APPENDIX. The parabolic band behind the mass product rule of a rotated fin

A.1 The rule and the assumption examined

A fin with vertical sidewalls stands on a (001) wafer. Its sidewall normal makes the angle θ with [100]. For the pair of conduction valleys on the [100] axis, with longitudinal mass m_l and transverse mass m_t, the confinement mass m_z and the channel mass m_x are

m_z = m_l m_t / (m_t cos²θ + m_l sin²θ),
m_x = m_l sin²θ + m_t cos²θ,

so that m_z m_x = m_l m_t at every angle. The assumption examined here is that the energy in each valley is a quadratic function of the wavevector. This appendix locates the step that uses it, derives the first correction when it is dropped, and evaluates that correction for a fin misaligned by 5° from a ⟨110⟩ wafer flat.

Conventions. The axis z lies along the sidewall normal (cos θ, sin θ, 0), x along the fin, (−sin θ, cos θ, 0), and y along [001]. Wavevectors are measured from the valley minimum and energies from the band edge. The fin has width w, a flat potential inside and hard walls at z = 0 and z = w. It is tall enough to be treated as unbounded along y, and k_y = 0 is taken throughout. Valleys are not coupled to one another.

A.2 The part of the derivation that is geometry

Define the quadratic form of the valley,

γ = (ħ²/2)(a k_z² + 2b k_z k_x + c k_x²).

Rotating the inverse mass tensor from the crystal axes to the fin axes gives

a = cos²θ/m_l + sin²θ/m_t,
b = sin θ cos θ (1/m_t − 1/m_l),
c = sin²θ/m_l + cos²θ/m_t.

A rotation preserves the determinant, hence ac − b² = 1/(m_l m_t).

In the fin, k_z becomes −i d/dz and γ becomes an operator γ̂. Completing the square gives

a k_z² + 2b k_z k_x + c k_x² = a(k_z + b k_x/a)² + (c − b²/a) k_x².

The shift of k_z is absorbed by a phase. The functions

ψ_n(z) = exp(−i b k_x z/a) sin(nπz/w), n = 1, 2, 3, …

vanish at both walls and are eigenfunctions of γ̂ with eigenvalues

γ_n(k_x) = (ħ²/2)[a n²π²/w² + k_x²/(m_l m_t a)].

The first term contains the mass 1/a and the second the mass m_l m_t a. These are m_z and m_x as given above, and a cancels from their product.

A.3 Where the assumption enters

Up to this point γ is a quadratic form and has not been identified with the energy. The rule about masses needs that identification, and it needs it twice. Define two masses from the lowest subband E_1(k_x) itself:

- the level mass M_z, from the energy of the subband bottom: E_1(0) = π²ħ²/(2 M_z w²);
- the channel mass M_x, from the curvature there: 1/M_x = (1/ħ²) d²E_1/dk_x² at k_x = 0.

If E = γ, then M_z = m_z and M_x = m_x.

Now let the energy be a smooth increasing function E = f(γ), with f(0) = 0 and f′(0) = 1, and let the Hamiltonian of the fin be f(γ̂). The second condition keeps m_l and m_t as the band-edge masses. The eigenfunctions ψ_n are unchanged, and E_1(k_x) = f(γ_1(k_x)). Write

G = γ_1(0) = π²ħ²/(2 m_z w²)

for the confinement energy of the parabolic band. The definition of M_z gives M_z/m_z = G/f(G). Since dγ_1/dk_x = 0 at k_x = 0, the chain rule leaves one term in the curvature, and M_x/m_x = 1/f′(G). Therefore

M_z M_x / (m_l m_t) = G / [f(G) f′(G)].

This formula shows how much rests on the assumption. Suppose the product rule holds for all G in an interval that starts at zero. Then f f′ = γ there, so f² = γ² + constant. The condition f(0) = 0 makes the constant zero, and f = γ follows. Within this class of bands, the parabola is thus necessary for the rule as well as sufficient.

A.4 The first correction

Take the nonparabolic form

E(1 + αE) = γ,

with one positive constant α for all directions in the valley. Its positive branch at γ = G is

E_1 = 2G / [1 + √(1 + 4αG)],

where E_1 now denotes E_1(0). From the defining relation, G/E_1 = 1 + αE_1, and differentiation gives 1/f′(G) = 1 + 2αE_1. The two masses become

M_z = m_z (1 + αE_1),
M_x = m_x (1 + 2αE_1),

and their product is

M_z M_x = m_l m_t (1 + αE_1)(1 + 2αE_1).

Expansion in α, with E_1 = G − αG² + …, yields

M_z M_x = m_l m_t [1 + 3αG − (αG)² + …].

The first correction is 3αG. One third of it comes from the lowered level and two thirds from the reduced curvature. If the band-edge value m_z is kept in place of the level mass, the product is m_z M_x = m_l m_t (1 + 2αE_1), and the first correction is 2αG.

The error of stopping at first order also has a closed form. Because αG = αE_1 + (αE_1)², the first-order expression 1 + 3αG exceeds the full ratio by (αE_1)².

The coefficient 3α does not depend on the full shape of the assumed band. Any f with the expansion γ − αγ² + … gives G/f = 1 + αG + … and 1/f′ = 1 + 2αG + …, and hence the same first correction.

A.5 The correction depends on the angle

Inserting 1/m_z = a into G gives

3αG = 3α (π²ħ²/2w²)(cos²θ/m_l + sin²θ/m_t).

The parabolic product has no angle in it, whereas the corrected product does. For m_l > m_t the correction grows from θ = 0 to θ = π/2, and its slope is

d(3αG)/dθ = 3α (π²ħ²/2w²)(1/m_t − 1/m_l) sin 2θ.

The slope is largest at θ = π/4, which is the ⟨110⟩ orientation.

Let the fin be misaligned by an angle δ, with the normal turned from [110] towards [100]. The [100] pair then has θ = π/4 − δ. The [010] pair obeys the same formulas with the angle between the normal and its own axis, π/4 + δ. Turning the fin the other way exchanges the two pairs. Using cos²(π/4 − δ) = (1 + sin 2δ)/2, the first corrections of the two pairs differ by

Δ = 3α (π²ħ²/2w²)(1/m_t − 1/m_l) sin 2δ,

and their mean is

3α (π²ħ²/4w²)(1/m_l + 1/m_t),

which does not contain δ. To first order in α, misalignment separates the two products and leaves their average in place.

A.6 Size for the misaligned fin

The fin is w = 5 nm wide and misaligned by δ = 5°. It is treated as a model silicon fin with assumed masses m_l = 0.9 m_e and m_t = 0.2 m_e, where m_e is the free-electron mass, and an assumed nonparabolicity α = 0.5 eV⁻¹. The numbers below are results of this model.

[100] pair, angle 40° between normal and valley axis
- Band-edge masses: m_z = 0.368 m_e, m_x = 0.489 m_e
- Parabolic confinement energy: G = 40.9 meV
- Subband bottom: E_1 = 40.1 meV
- Corrected masses: M_z = 0.375 m_e, M_x = 0.509 m_e
- First correction to the product: 3αG = 6.13 %
- Full correction to the product: 6.09 %

[010] pair, angle 50° between normal and valley axis
- Band-edge masses: m_z = 0.295 m_e, m_x = 0.611 m_e
- Parabolic confinement energy: G = 51.0 meV
- Subband bottom: E_1 = 49.8 meV
- Corrected masses: M_z = 0.302 m_e, M_x = 0.641 m_e
- First correction to the product: 3αG = 7.66 %
- Full correction to the product: 7.59 %

The parabolic rule gives m_l m_t = 0.180 m_e² for both pairs. The corrected products are 0.1910 m_e² and 0.1937 m_e². The excess of the first-order expression over the full ratio, (αE_1)², is 0.040 % for the [100] pair and 0.062 % for the [010] pair.

The separation caused by the misalignment is Δ = 1.52 percentage points. In an aligned fin of the same width, both pairs have the first correction 6.89 %.

The separation of the two pairs about a fixed mean, derived in A.5, is plotted here as the first correction 3αG against the misalignment δ, with w = 5 nm and the assumed masses and α held fixed. From their common value at δ = 0, the correction rises for the [010] pair and falls by the same amount for the [100] pair, while their mean stays level. The vertical line marks the fin with δ = 5°.

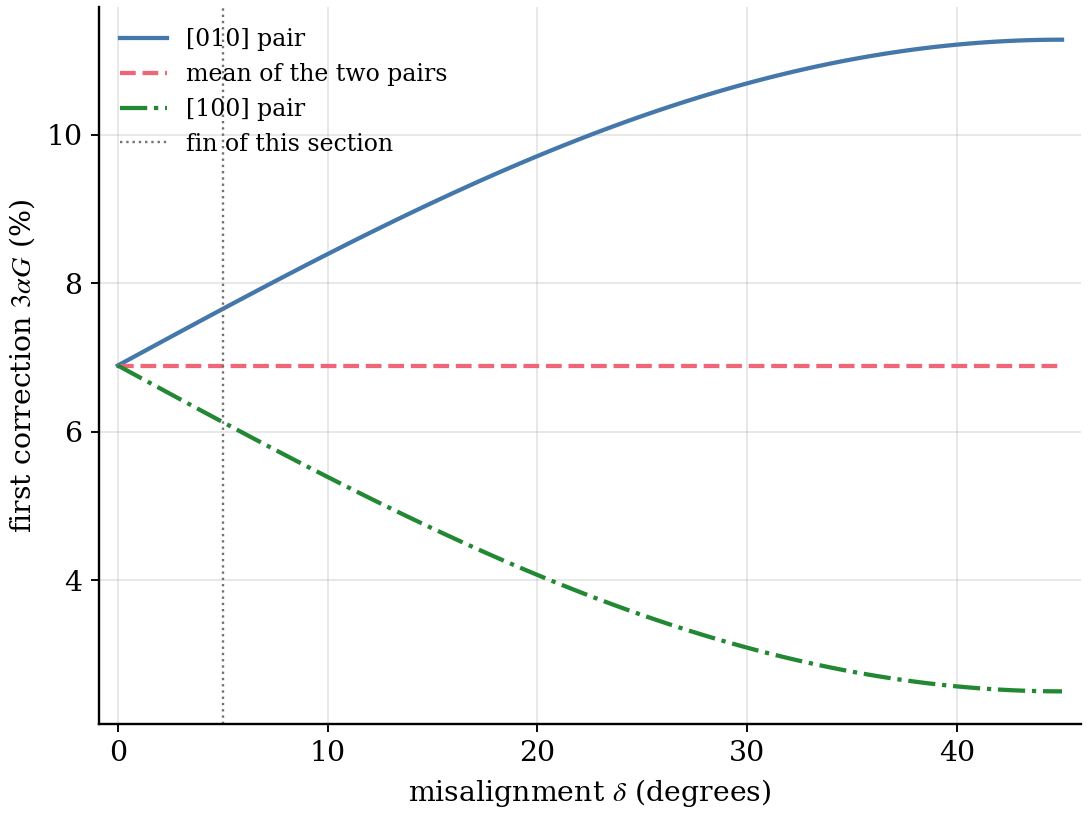

A.7 Width dependence and removal of the correction

At fixed angle the first correction varies as 1/w². It falls to a chosen tolerance τ at the width

w_τ = w √(3αG/τ),

where G is evaluated at the width w. For τ = 1 %, the model gives w_τ = 12.4 nm for the [100] pair and 13.8 nm for the [010] pair. At larger widths the first correction lies below the tolerance.

The same scaling allows m_l m_t to be recovered from two fins of equal orientation without knowledge of α. Let P(w) = M_z M_x be the product found in a fin of width w. In the combination

[4P(2w) − P(w)]/3,

the terms in 1/w² cancel, because doubling the width divides G by four. The second-order terms combine to

[4P(2w) − P(w)]/3 = m_l m_t [1 + (αG)²/4 + …],

with G taken at the smaller width. For the [100] pair and widths of 5 nm and 10 nm, the full formula leaves a deviation of 0.0099 % from m_l m_t, compared with 6.09 % for the narrower fin alone.